# Sheath-breakdown limit of an atmospheric-pressure radio-frequency alpha discharge

I derive the current density at which the electrode sheath of a radio-frequency discharge, held at its widest, breaks down by secondary emission. The current fixes the width and the field of the sheath, and these in turn fix how many new electrons are released for each electron that leaves the electrode.

The process I follow is a chain: an emitted electron starts an avalanche, the ions of the avalanche return to the electrode, and their impact releases further electrons. I speak of the α regime when this chain dies out, so that the plasma has to be sustained by other ionisation, and of the γ regime when the chain sustains itself. The **quasi-static criterion** for the α-to-γ transition is that the chain just sustains itself in the field of the widest sheath, with that field held fixed in time.

## Conventions and premises

I use SI units, with $e>0$ the elementary charge. Two parallel electrodes lie at $x=0$ and $x=d$, and all quantities are uniform along them. I follow the sheath at $x=0$ and count both the electric field $E$ and the current density $j$ as positive when they point toward that electrode, so $E=-E_x$. The symbol $J$ denotes a peak amplitude.

**P1. Ions.** The ions are singly charged and positive. Their density $n$ is uniform across the gap and constant in time, and I treat it as a parameter independent of $J$.

**P2. Electrons.** The electron density is a step. It is zero in the sheath, $0<x<s(t)$, and equals $n$ in the plasma between the two sheaths. The field at the sheath edge is taken as zero.

**P3. Drive.** The total current density is $j(t)=J\sin\omega t$. In the sheath it is carried as displacement current.

**P4. Collapse.** Each sheath collapses fully once per cycle, which means that the minimum of its width is zero. A layer of plasma remains between the two sheaths throughout the cycle.

**P5. Transport.** The gas is collisional, and electrons and ions drift with constant mobilities $\mu_e$ and $\mu_i$. Diffusion, attachment and recombination are left out of the avalanche. With the two times

$$\tau_e=\frac{\varepsilon_0}{en\mu_e},\qquad \tau_i=\frac{\varepsilon_0}{en\mu_i},$$

I work in the limit $\omega\tau_e\ll1\ll\omega\tau_i$.

**P6. Ionisation.** An electron drifting a distance $dx$ creates on average $\alpha(E)\,dx$ electron–ion pairs, where $E$ is the local field. The coefficient $\alpha(E)$ is continuous and strictly increasing, with $\alpha(0)=0$. The density and composition of the gas are uniform and fixed.

**P7. Emission.** Each ion reaching the electrode releases on average $\gamma$ electrons into the gas, with $\gamma$ a positive constant. No other emission process is included. The electrons and ions of the chain are test charges: they move in the sheath field without altering it.

These premises set the range of validity of everything that follows.

## Step 1. The field in a sheath of given width

By P1 and P2 the charge density in the sheath is $en$. Gauss's law reads $\partial E_x/\partial x=en/\varepsilon_0$, which in my sign convention is $\partial E/\partial x=-en/\varepsilon_0$. I integrate from a point $x$ to the edge, where the field vanishes:

$$E(x,t)=\frac{en}{\varepsilon_0}\,\bigl[s(t)-x\bigr],\qquad 0\le x\le s(t). \tag{1}$$

The field is largest at the wall and falls linearly to zero at the edge. It points toward the electrode throughout the sheath, so it drives ions to the wall and emitted electrons to the plasma.

The potential $\phi$ obeys $\partial\phi/\partial x=-E_x=E$. The sheath edge is therefore positive with respect to the electrode by

$$V(t)=\int_0^{s(t)}E\,dx=\frac{en\,s(t)^2}{2\varepsilon_0}. \tag{2}$$

## Step 2. The width and the wall field from the current

Let $j_c$ be the conduction current density. Inserting Gauss's law into the continuity equation for charge gives

$$\frac{\partial}{\partial x}\left(j_c+\varepsilon_0\frac{\partial E}{\partial t}\right)=0 .$$

The bracket is the total current density, which is thus the same in every plane and equal to $j(t)$. In the sheath $j_c=0$ by P3. Differentiating (1) at fixed $x$, I obtain

$$\varepsilon_0\frac{\partial E}{\partial t}=en\,\frac{ds}{dt}=J\sin\omega t. \tag{3}$$

In the plasma the same current is carried by electrons moving away from the electrode with velocity $j/(en)$. By (3) this is also the velocity of the edge, so the step in P2 moves with the electrons that form it.

Integration of (3) gives

$$s(t)=s(0)+\frac{J}{en\omega}\,(1-\cos\omega t).$$

The second term is non-negative and vanishes at $t=0$, so $s(0)$ is the minimum width. P4 sets it to zero. With $1-\cos\omega t=2\sin^2(\omega t/2)$,

$$s(t)=s_m\,u(t),\qquad u(t)=\sin^2\frac{\omega t}{2},\qquad s_m=\frac{2J}{en\omega}. \tag{4}$$

The function $u$ runs between 0 and 1 and has the cycle average $1/2$. The maximum width $s_m$ is reached at $\omega t=\pi$, when the current passes through zero.

Setting $x=0$ in (1) gives the field at the wall, $E(0,t)=E_w\,u(t)$, with the peak value

$$E_w=\frac{en\,s_m}{\varepsilon_0}=\frac{2J}{\varepsilon_0\omega}. \tag{5}$$

The ion density has cancelled, and a charge balance shows why. The electrode carries no surface charge at collapse. During the following half cycle the current moves a charge per unit area of $\int_0^{\pi/\omega}J\sin\omega t\,dt=2J/\omega$, and by Gauss's law this equals $\varepsilon_0E_w$. The density determines how thick a layer of ions is needed to balance that charge.

From (2), (4) and (5), the peak sheath voltage is

$$V_m=\frac12E_ws_m=\frac{2J^2}{\varepsilon_0\,en\,\omega^2}. \tag{6}$$

The opposite electrode sees the reversed current, so its sheath repeats the same motion half a cycle later and has the width $s_m\cos^2(\omega t/2)$. The two widths add up to $s_m$ at each instant. The plasma layer then has the constant thickness $d-s_m$, and P4 requires

$$s_m<d. \tag{7}$$

The two sheath voltages oppose each other in the circuit. Their difference is $V_m[\sin^4(\omega t/2)-\cos^4(\omega t/2)]=-V_m\cos\omega t$, so $V_m$ is also the amplitude of the voltage across the pair of sheaths. If both electrodes have the same $\gamma$, the two sheaths reach breakdown at the same $J$, and it suffices to follow one.

## Step 3. The two time scales

I now show that the limit in P5 agrees with P2, P3 and the constancy of $n$ over one cycle, and that it allows an avalanche to be calculated in the instantaneous field.

The plasma has the conductivity $en\mu_e=\varepsilon_0/\tau_e$. Its displacement current is therefore $\omega\tau_e$ times its conduction current in amplitude. To leading order the field needed to carry the current has the amplitude

$$\frac{J\tau_e}{\varepsilon_0}=\frac{\omega\tau_e}{2}\,E_w .$$

Relative to $E_w$ this field vanishes as $\omega\tau_e\to0$, as P2 requires.

An electron emitted into a sheath of fixed width $s$ obeys $dx/dt=\mu_eE=(s-x)/\tau_e$. At a time $t'$ after emission,

$$s-x=s\,e^{-t'/\tau_e}.$$

The field acting on the electron thus decays with the time constant $\tau_e$, and the avalanche is built up on that time scale. For $\omega\tau_e\to0$ the sheath does not move while this happens. I may therefore assign to each emitted electron the field profile at its instant of emission.

For the ions, the conduction current at the wall peaks at

$$en\mu_iE_w=\frac{\varepsilon_0E_w}{\tau_i}=\frac{2J}{\omega\tau_i}.$$

The distance an ion travels in one period is at most $\mu_i$ times the mean wall field $E_w/2$ times the period $2\pi/\omega$, which is $\pi s_m/(\omega\tau_i)$. As $\omega\tau_i\to\infty$ the ion current vanishes relative to $J$, as P3 requires. The displacement per period vanishes relative to $s_m$, so the ions do not follow the oscillation. That $n$ stays uniform and steady over many cycles is assumed in P1.

Slow as they are, the ions of an avalanche do return. In a fixed sheath an ion obeys $dx/dt=-(s-x)/\tau_i$, and one born at $x_0<s$ reaches the wall after the finite time $\tau_i\ln[s/(s-x_0)]$. In the oscillating sheath an ion at $x_0<s_m$ is pushed toward the wall during part of each cycle and is at rest during the remainder. By (1) the push per cycle grows as the ion nears the wall, so it also arrives after a finite time.

## Step 4. One avalanche

I fix the sheath at a width $s$ and let one electron leave the electrode. Let $N(x)$ be the mean number of electrons that cross the plane $x$. By P6, and because P5 admits no losses,

$$\frac{dN}{dx}=\alpha\bigl(E(x)\bigr)\,N,\qquad N(0)=1 .$$

Separating the variables and integrating across the sheath gives

$$N(s)=e^{M},\qquad M=\int_0^s\alpha\bigl(E(x)\bigr)\,dx. \tag{8}$$

Each ionisation creates one ion together with one electron. The number of ions left behind is therefore

$$\int_0^s\alpha N\,dx=N(s)-N(0)=e^M-1. \tag{9}$$

The subtracted unit is the starting electron, which has no ion as its partner.

Since the field (1) is linear in $x$, I can use it as the variable of integration, with $dx=-(\varepsilon_0/en)\,dE$. The wall corresponds to $E=E_wu$ and the edge to $E=0$, and the minus sign reverses these limits. I define

$$\Phi(E)=\int_0^E\alpha(E')\,dE' .$$

By (5), $\varepsilon_0/(en)=s_m/E_w$, so the exponent for an electron emitted at time $t$ is

$$M(t)=\frac{\varepsilon_0}{en}\,\Phi\bigl(E_wu(t)\bigr)=\frac{s_m}{E_w}\int_0^{E_wu(t)}\alpha(E)\,dE. \tag{10}$$

The prefactor is the reciprocal of the field gradient and does not depend on time. The phase of the cycle enters through the upper limit. Because $\alpha$ is positive for $E>0$, the exponent increases with $u$ and is largest in the widest sheath, where it takes the value

$$M_m=\frac{s_m}{E_w}\int_0^{E_w}\alpha(E)\,dE. \tag{11}$$

## Step 5. Closing the chain

All the ions counted in (9) return to the electrode by Step 3, and each releases $\gamma$ electrons by P7. One emitted electron is thus followed on average by

$$G=\gamma\,\bigl(e^M-1\bigr) \tag{12}$$

emitted electrons of the next generation. I call $G$ the loop gain, and write $G_m$ for its value at $M=M_m$.

I now hold the field fixed at its widest profile, as the quasi-static criterion prescribes. Test charges do not interact, so each generation is $G_m$ times the one before, and generation $k$ contains $G_m^k$ electrons. For $G_m<1$ the total descending from one electron, itself included, is the geometric series

$$\sum_{k=0}^{\infty}G_m^k=\frac{1}{1-G_m}. \tag{13}$$

In this case the sheath amplifies a supply of electrons by a finite factor, and the emission stops when the supply stops. For $G_m>1$ the generations grow without any supply. The boundary is $G_m=1$, which by (12) means $e^{M_m}=1+1/\gamma$. Taking the logarithm and using (11), I arrive at the **sheath-breakdown condition**

$$\boxed{\;\frac{s_m}{E_w}\int_0^{E_w}\alpha(E)\,dE=\ln\!\left(1+\frac1\gamma\right),\qquad s_m=\frac{2J}{en\omega},\qquad E_w=\frac{2J}{\varepsilon_0\omega}.\;} \tag{14}$$

The left side is the maximum width multiplied by the mean of $\alpha$ over the fields present in the sheath. The current density at which it reaches the right side marks the quasi-static α-to-γ transition.

## Step 6. The threshold and its dependence on the parameters

I abbreviate $L=\ln(1+1/\gamma)$ and write $J_b$, $E_b$, $s_b$ and $V_b$ for the values of $J$, $E_w$, $s_m$ and $V_m$ at breakdown. Replacing $s_m/E_w$ by $\varepsilon_0/(en)$ turns (14) into

$$\Phi(E_b)=\frac{en}{\varepsilon_0}\,L,\qquad J_b=\frac12\,\varepsilon_0\omega E_b. \tag{15}$$

The function $\Phi$ is continuous, starts from zero and increases strictly. It is also unbounded, since for any fixed $E_0>0$ and $E>E_0$ the monotonicity of $\alpha$ gives $\Phi(E)\ge\alpha(E_0)(E-E_0)$. Equation (15) therefore has a unique solution $E_b$, and $G_m<1$ holds for all $J<J_b$. The solution belongs to the model if $s_b=\varepsilon_0E_b/(en)$ satisfies (7).

The frequency does not appear in the first equation of (15). At fixed $n$ and $\gamma$, the quantities $E_b$, $s_b$ and $V_b$ are thus independent of frequency, while $J_b$ is proportional to $\omega$.

To find the dependence on $n$ and $\gamma$, I take the logarithmic differential of (15), using $\Phi'=\alpha$:

$$\frac{d\ln E_b}{q}=d\ln n+d\ln L,\qquad q=\frac{\Phi(E_b)}{E_b\,\alpha(E_b)}. \tag{16}$$

The number $q$ is the mean of $\alpha$ over the sheath divided by its value at the wall. Since $\alpha$ increases strictly, $0<q<1$. From the definition of $L$ I have $dL/d\gamma=-1/[\gamma(1+\gamma)]$, and hence

$$d\ln J_b=d\ln\omega+q\,d\ln n-\frac{q}{(1+\gamma)L}\,d\ln\gamma. \tag{17}$$

With $s_b\propto E_b/n$ and $V_b\propto E_b^2/n$, it follows at fixed $\gamma$ that

$$\frac{\partial\ln s_b}{\partial\ln n}=q-1,\qquad \frac{\partial\ln V_b}{\partial\ln n}=2q-1. \tag{18}$$

A denser plasma therefore breaks down at a higher current density and with a thinner sheath. Its breakdown voltage is lower if $q<1/2$ and higher if $q>1/2$. A larger emission yield lowers $J_b$ for any $q$.

## Step 7. What the criterion implies for the oscillating sheath

Equation (14) was obtained in a field held at its peak, whereas the ions of P5 take many cycles to return. I therefore work out how $J_b$ is related to the chain in the oscillating field.

An electron emitted at time $t$ has the loop gain $G(t)$ given by (10) and (12), and $G(t)\le G_m$. Whatever the phases at which its descendants are emitted, generation $k$ contains at most $G_m^k$ electrons. For $J<J_b$ the chain thus dies out in the oscillating sheath as well, and (13) is an upper bound on its total size. The condition $J<J_b$ is sufficient for the α regime.

In the limit $\omega\tau_i\to\infty$ I can also find the distribution of the emission phases. The ions of the chain accumulate over many cycles and move a vanishing fraction of the sheath in each, so their density $n_a$ at the wall is constant over one period. Their flux to the wall is $\mu_in_aE_wu(t)$, and by P7 the emitted flux is proportional to it. Since $u$ has the average $1/2$, the normalised weight of the phase $\theta=\omega t$ is $2u$.

This weight is the same for each generation. The ratio of successive generations is then the weighted mean of the loop gain, which by the symmetry of $u$ about $\theta=\pi$ can be taken over half a cycle:

$$\bar G=\frac{\gamma}{\pi}\int_0^\pi 2u\,\Bigl\{\exp\Bigl[\frac{\varepsilon_0}{en}\Phi(E_wu)\Bigr]-1\Bigr\}\,d\theta,\qquad u=\sin^2\frac\theta2. \tag{19}$$

The integrand increases with $J$ without bound at each phase with $u>0$, so $\bar G=1$ defines a unique current density $J_{\rm av}$. The gain is below $G_m$ at all phases other than $\theta=\pi$, which gives $\bar G<G_m$ and therefore

$$J_b<J_{\rm av}. \tag{20}$$

At $J_b$ the loop gain first reaches one, at the instant of the widest sheath. At $J_{\rm av}$ the chain carried by slow ions sustains itself over the whole cycle. The quasi-static limit is a lower bound on that second threshold.

## Step 8. Closed form for a Townsend coefficient

As a further premise I take the Townsend form

$$\alpha(E)=A\,e^{-B/E}, \tag{21}$$

where $A$ is an inverse length and $B$ a field, both positive and both referring to the working gas density. This form satisfies P6.

With $z=E/B$ I have $\Phi=AB\,F(z)$, where $F(z)=\int_0^ze^{-1/v}\,dv$. I substitute $y=1/v$ and integrate by parts:

$$F(z)=\int_{1/z}^\infty\frac{e^{-y}}{y^2}\,dy=z\,e^{-1/z}-\mathrm E_1(1/z). \tag{22}$$

Here $\mathrm E_1(w)=\int_w^\infty e^{-y}\,dy/y$ is the exponential integral. The breakdown condition (15) becomes one equation for $z_b=E_b/B$:

$$K\,F(z_b)=L,\qquad K=\frac{\varepsilon_0AB}{en}. \tag{23}$$

The dimensionless number $K$ is $A$ times the width of a sheath whose wall field equals $B$. Once $z_b$ is known, the threshold values follow from (5), (6) and (15), with $n$ eliminated by (23):

$$J_b=\frac12\varepsilon_0\omega Bz_b,\qquad s_b=\frac{L}{A}\,\frac{z_b}{F(z_b)},\qquad V_b=\frac{BL}{2A}\,\frac{z_b^2}{F(z_b)}. \tag{24}$$

The exponent $q$ of (16) becomes

$$q=\frac{F(z_b)}{z_b\,e^{-1/z_b}}=\int_0^1\exp\!\left[-\frac{1}{z_b}\left(\frac1v-1\right)\right]dv, \tag{25}$$

where the second form follows on rescaling the variable in the definition of $F$ by $z_b$. For each $v$ between 0 and 1 the integrand rises from 0 to 1 as $z_b$ goes from zero to infinity, so $q$ does the same. Since $z_b$ increases with $n$, equation (18) shows that $V_b$, as a function of $n$, has a single minimum, located at $q=1/2$.

Solving $q=1/2$ numerically gives $z_*=$ 1.64. At that point $F=z_*e^{-1/z_*}/2$, and (24) yields

$$V_{\min}=z_*e^{1/z_*}\,\frac{BL}{A}, \tag{26}$$

with the coefficient $z_*e^{1/z_*}=$ 3.02. A sheath whose peak voltage is below $V_{\min}$ does not meet (14) at any ion density.

## Numerical illustration: a helium–hydrogen source for copper oxide reduction

I consider a model of a parallel-plate source at atmospheric pressure, driven at 13.56 MHz across a gap of 1 mm. The oxidised copper workpiece forms the electrode at $x=0$. The helium–hydrogen mixture enters through $A$, $B$ and the two mobilities, and the oxide surface enters through $\gamma$, which I also assign to the other electrode. All six parameters in the table are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Ion density $n$ | 3 × 10¹¹ cm⁻³ |
| Townsend prefactor $A$ | 2000 cm⁻¹ |
| Townsend field $B$ | 25 kV/cm |
| Emission yield $\gamma$ | 0.1 |
| Electron mobility $\mu_e$ | 1000 cm²/(V s) |
| Ion mobility $\mu_i$ | 10 cm²/(V s) |

**Time scales.** The two times of P5 are $\tau_e=$ 1.84 ns and $\tau_i=$ 184 ns. They give $\omega\tau_e=$ 0.157 and $\omega\tau_i=$ 15.7, which lie on the sides of unity that P5 prescribes. By Step 3 the plasma field amplitude is 0.078 of the peak wall field, and the peak ion current at the wall is 0.13 of $J$. I evaluate the formulas of the limit P5.

**Threshold.** The yield gives $L=$ 2.40, and the density and gas parameters give $K=$ 92.1. Equation (23) then requires $F(z_b)=$ 0.0260, with the root $z_b=$ 0.549. From this root I obtain the following values.

| Quantity at sheath breakdown | Value |
|---|---|
| Current-density amplitude $J_b$ | 51.8 mA/cm² |
| Peak wall field $E_b$ | 13.7 kV/cm |
| Maximum sheath width $s_b$ | 0.253 mm |
| Peak sheath voltage $V_b$ | 173 V |

The width is smaller than the gap, so (7) holds, and a plasma layer of 0.747 mm remains. Integrating $\alpha$ numerically over position in this sheath, as in (8), gives $M=$ 2.40, equal to $L$. Each emitted electron leaves 10 ions behind, and together these release one new electron.

**Sensitivity.** Equation (25) gives $q=$ 0.293. By (17), the logarithmic slope of $J_b$ is 0.293 with respect to $n$ and −0.111 with respect to $\gamma$. Since $q<1/2$, the breakdown voltage falls with rising density, with the logarithmic slope −0.414. It lies above the minimum (26), which is 90.4 V for these parameters.

**Operating point.** At a chosen amplitude of 40 mA/cm², equations (4) and (5) give a maximum width of 0.195 mm and a peak wall field of 10.6 kV/cm. The exponent (11) is $M_m=$ 0.926 and the peak loop gain is $G_m=$ 0.153. This is below one, and by (13) the chain amplifies a supply of emitted electrons by a factor of at most 1.18. The model source is in the α regime at this setting.

The plot below shows the peak loop gain $G_m$ and the weighted cycle mean $\bar G$ of (19) against the amplitude $J$, at 13.56 MHz and with the assumed parameters held fixed. Both rise steeply, and $G_m$ reaches one at $J_b=$ 51.8 mA/cm². The mean $\bar G$ lies below $G_m$ throughout and reaches one only at the higher amplitude $J_{\rm av}$.

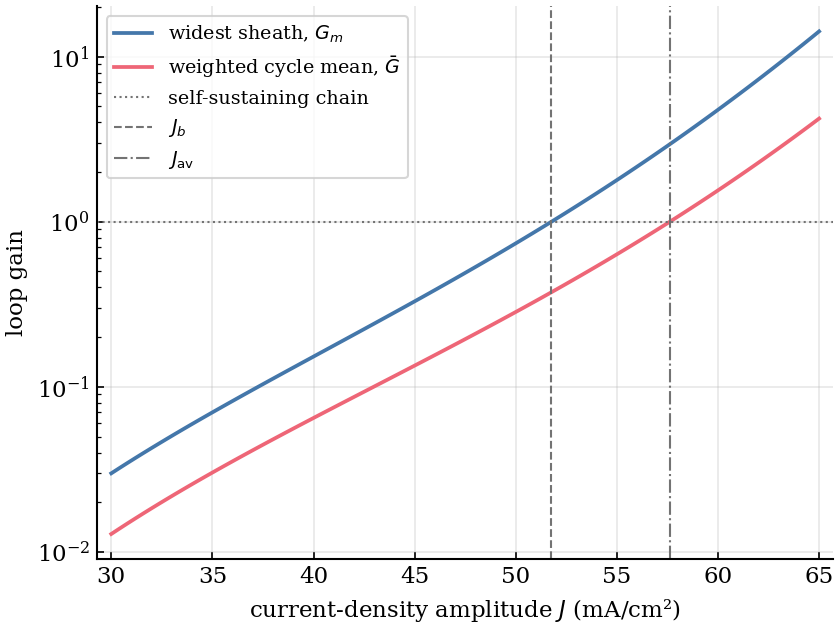

**Limit.** Solving $\bar G=1$ with (19) gives $J_{\rm av}=$ 57.6 mA/cm², which is 1.11 times $J_b$, in agreement with (20). The quasi-static sheath-breakdown limit of the model source is $J_b=$ 51.8 mA/cm², reached at a peak sheath voltage of 173 V.